# Optimum cut width and placement tolerance on a line grating

## Geometry and conventions

- Parallel straight lines have width $w$, space $s$ and pitch $p=w+s$.
- The coordinate $x$ runs perpendicular to the lines, with $x=0$ at the centre of the target line.
- The target occupies $[-w/2,\,w/2]$. The nearest neighbour edges are at $x=\pm(w/2+s)$.
- The cut is a rectangular opening with two edges parallel to the lines. Its width $c$ is the transferred width, measured along $x$.
- All metal inside the opening is removed to full depth, and all metal outside it stays.
- The placement error $d$ is a rigid shift of the cut along $x$.
- A cut passes if it severs the target across its full width and removes no neighbour metal. Contact between a cut edge and a line edge counts as a pass.
- The tolerance $T$ is the largest $t$ for which every shift with $|d|\le t$ passes.

Setting: ruthenium lines at 20 nm pitch with 12 nm line width, so $s$ = 8.0 nm. The pass criterion contains edge positions and no material constant.

## Result

A cut centred on its target at zero error passes if and only if

$$|d|\le\min\!\left(\frac{c-w}{2},\; s-\frac{c-w}{2}\right).$$

The tolerance is largest at

$$c=p,\qquad T_{\max}=\frac{s}{2}.$$

For the setting, the best cut is 20.0 nm wide and tolerates a shift of ±4.0 nm.

## Derivation A: inequalities, then a max-min

**Step 1: edges.** After a shift $d$ the cut occupies

$$\left[d-\frac c2,\; d+\frac c2\right].$$

**Step 2: sever the target.** The opening must contain $[-w/2,\,w/2]$:

$$d-\frac c2\le-\frac w2,\qquad d+\frac c2\ge\frac w2.$$

Define the nominal overhang on each side of the target, $h=(c-w)/2$. The two conditions become $d\le h$ and $d\ge-h$, that is

$$|d|\le h.$$

**Step 3: spare the neighbours.** An opening that contains the target must end before the next line on either side:

$$d+\frac c2\le\frac w2+s,\qquad d-\frac c2\ge-\frac w2-s.$$

These become $d\le s-h$ and $d\ge-(s-h)$, that is

$$|d|\le s-h.$$

Lines farther out are spared as well, since the opening ends before the nearest neighbours.

**Step 4: combine.** Both conditions are needed, and together they suffice. Hence

$$|d|\le\min(h,\;s-h).$$

Passing shifts exist for $0\le h\le s$, that is for $w\le c\le w+2s$. In this range $T(h)=\min(h,\,s-h)$.

**Step 5: maximise.** Compare each $h$ with $s/2$:

- If $h<s/2$, then $T=h<s/2$.
- If $h>s/2$, then $T=s-h<s/2$.
- If $h=s/2$, then $T=s/2$.

The maximum is therefore unique. It gives

$$c=w+2h=w+s=p,\qquad T_{\max}=\frac s2.\qquad\blacksquare$$

## Derivation B: the interval swept by an edge

This route starts from the two edges as free design variables. It fixes neither the cut width nor the nominal centre.

**Step 1: where an edge may be.** Let the nominal edges be at $a<b$. A passing opening contains the target and misses both neighbours. Its left edge therefore lies in the left space and its right edge in the right space:

$$a+d\in\left[-\frac w2-s,\,-\frac w2\right],\qquad b+d\in\left[\frac w2,\,\frac w2+s\right].$$

Conversely, an opening with its edges in these two intervals passes.

**Step 2: upper bound.** Let all shifts with $|d|\le t$ pass. The left edge then sweeps $[a-t,\,a+t]$, an interval of length $2t$. It must fit into a space of length $s$:

$$2t\le s\quad\Longrightarrow\quad t\le\frac s2.$$

No choice of $a$ and $b$ exceeds this bound.

**Step 3: equality.** If $t=s/2$, the swept interval has the same length as the space and fills it. The nominal edge is then at the centre of the space:

$$a=-\frac{w+s}{2}=-\frac p2.$$

The same argument on the right gives $b=p/2$. Hence

$$c=b-a=p,\qquad \frac{a+b}{2}=0.$$

With these edges both sweeps fill their spaces at $t=s/2$, so the bound is attained. Centring on the target is a result here. $\blacksquare$

**Step 4: the tolerance for any cut.** An interval of half-length $t$ fits into one of half-length $s/2$ if and only if the distance between their centres plus $t$ is at most $s/2$. The two edges therefore require

$$t\le\frac s2-\left|a+\frac p2\right|,\qquad t\le\frac s2-\left|b-\frac p2\right|.$$

Write $a=m-c/2$ and $b=m+c/2$, where $m$ is the nominal offset of the cut centre. The two distances are $|m-(c-p)/2|$ and $|m+(c-p)/2|$. Since $\max(|u-v|,|u+v|)=|u|+|v|$ for real $u,v$,

$$T=\frac s2-|m|-\frac{|c-p|}{2},$$

provided the right side is not negative. At $m=0$ this is

$$T(c)=\frac{s-|c-p|}{2}.$$

It agrees with derivation A, because $\min(h,s-h)=s/2-|h-s/2|$ and $h-s/2=(c-p)/2$.

## What each route assumes

**Both routes**

- The target and its neighbours have straight edges at known positions.
- The cut shifts rigidly, and its edges stay parallel to the lines.
- Removal is complete inside the opening and absent outside it.
- Positive and negative placement errors have the same limit.

**Route A**

- The cut is centred on the target at zero error.
- The width $c$ is fixed while $d$ varies. The optimum over $c$ is taken afterwards.
- The two adjacent spaces are equal. With the cut centred, this lets the two neighbour inequalities collapse into the one bound $|d|\le s-h$.

**Route B**

- The errors fill a continuous interval, so that an edge sweeps an interval of length $2t$.
- The nominal centre and the width are free.
- Equal spaces are needed for the unique answer $c=p$. The bound itself applies to each space separately.

The last point extends the result. Let the left and right spaces be $s_1$ and $s_2$. The sweep argument gives $t\le\min(s_1,s_2)/2$. A centred cut of width $w+\min(s_1,s_2)$ attains this bound, because each edge then sweeps a length $\min(s_1,s_2)$ that starts at the target edge. The narrower space sets the tolerance.

## Numbers for the grating

| Cut width $c$ (nm) | Tolerance $T$ (nm) | Limit reached first |
|---|---|---|
| 12.0 | 0 | target not severed |
| 16.0 | 2.0 | target not severed |
| 20.0 | 4.0 | both together |
| 26.0 | 1.0 | neighbour clipped |
| 28.0 | 0 | neighbour clipped |

The last column follows from the smaller term in the minimum. For $c<p$ it is the overhang $h$; for $c>p$ it is the clearance $s-h$.

The limit on the shift $|d|$ from each of the two conditions is plotted against the cut width $c$ for a centred cut, with the line width fixed at 12 nm and the pitch at 20 nm. The tolerance $T$ is the lower of the two lines at each width. It peaks where they cross, at $c=p$, and falls equally fast on both sides.

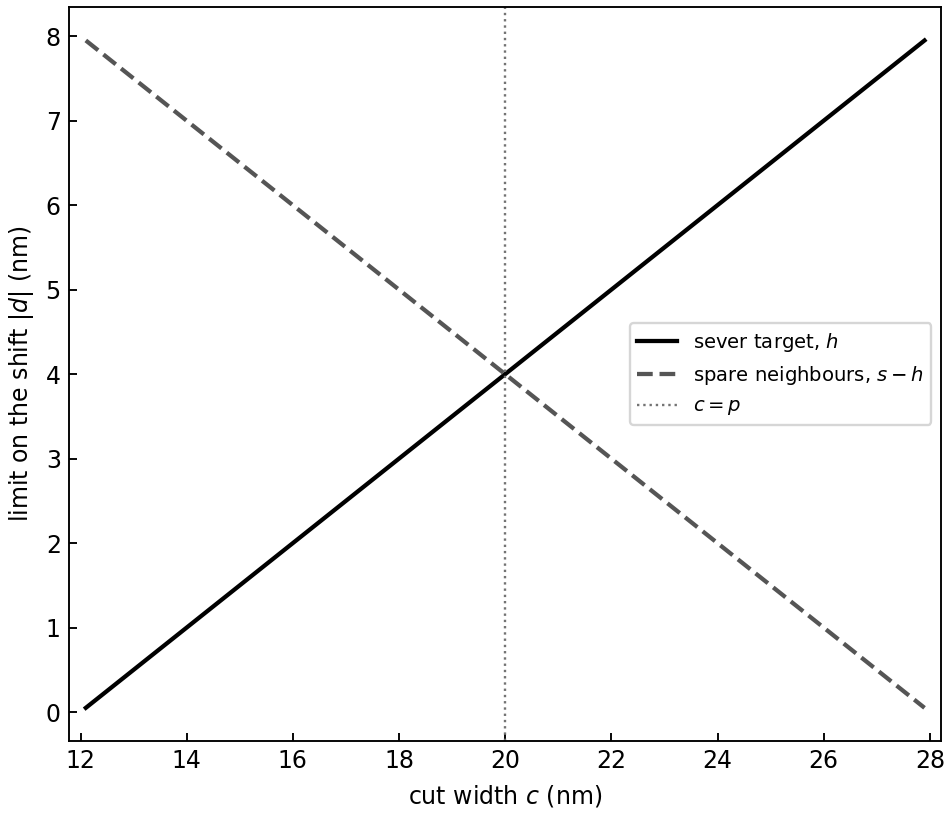

**Beyond the limit at $c=p$.** Let $d=s/2+u$ with $0<u<w$. The cut edges are then at

$$d-\frac p2=-\frac w2+u,\qquad d+\frac p2=\frac w2+s+u.$$

A strip of width $u$ remains on the left side of the target, and a notch of equal width enters the right neighbour. At $d$ = 5 nm both widths are 1.0 nm. The target is still connected, and the neighbour is damaged.

## Width error and placement error together

Let the transferred width be $c+\delta$ with $|\delta|\le e$, while the cut stays nominally centred. The largest value of $|c+\delta-p|$ is $|c-p|+e$. The tolerance that holds for every such $\delta$ is

$$T_e(c)=\frac{s-|c-p|-e}{2},\qquad e\le s-|c-p|.$$

Its maximum is again at $c=p$, where $T_e=(s-e)/2$. For a width error of up to ±2 nm the setting leaves a placement tolerance of ±3.0 nm.

At nominal width $p$, the joint process window is

$$|d|+\frac{|\delta|}{2}\le\frac s2.$$

This is a rhombus in the $(d,\delta)$ plane with half-diagonals $s/2$ and $s$. Its area is

$$2\cdot\frac s2\cdot s=s^2,$$

or 64.0 nm² here. Derivation B gives the same area: the two edge positions fill a square of side $s$, and the map from edge positions to centre and width has determinant 1.

## Required clearances

Let each cut edge extend at least $g_t$ beyond the target and stay at least $g_n$ away from the neighbour, with $g_t+g_n\le s$. The two bounds of derivation A become

$$|d|\le h-g_t,\qquad |d|\le s-h-g_n.$$

The first rises with $h$ and the second falls at the same rate, so the best $h$ makes them equal:

$$h=\frac{s+g_t-g_n}{2}.$$

Therefore

$$c=p+g_t-g_n,\qquad T=\frac{s-g_t-g_n}{2}.$$

Equal clearances keep the optimum at $c=p$. A larger clearance to the neighbour narrows the best cut. With $g_t$ = 1 nm and $g_n$ = 2 nm, the best width is 19.0 nm and the tolerance is ±2.5 nm.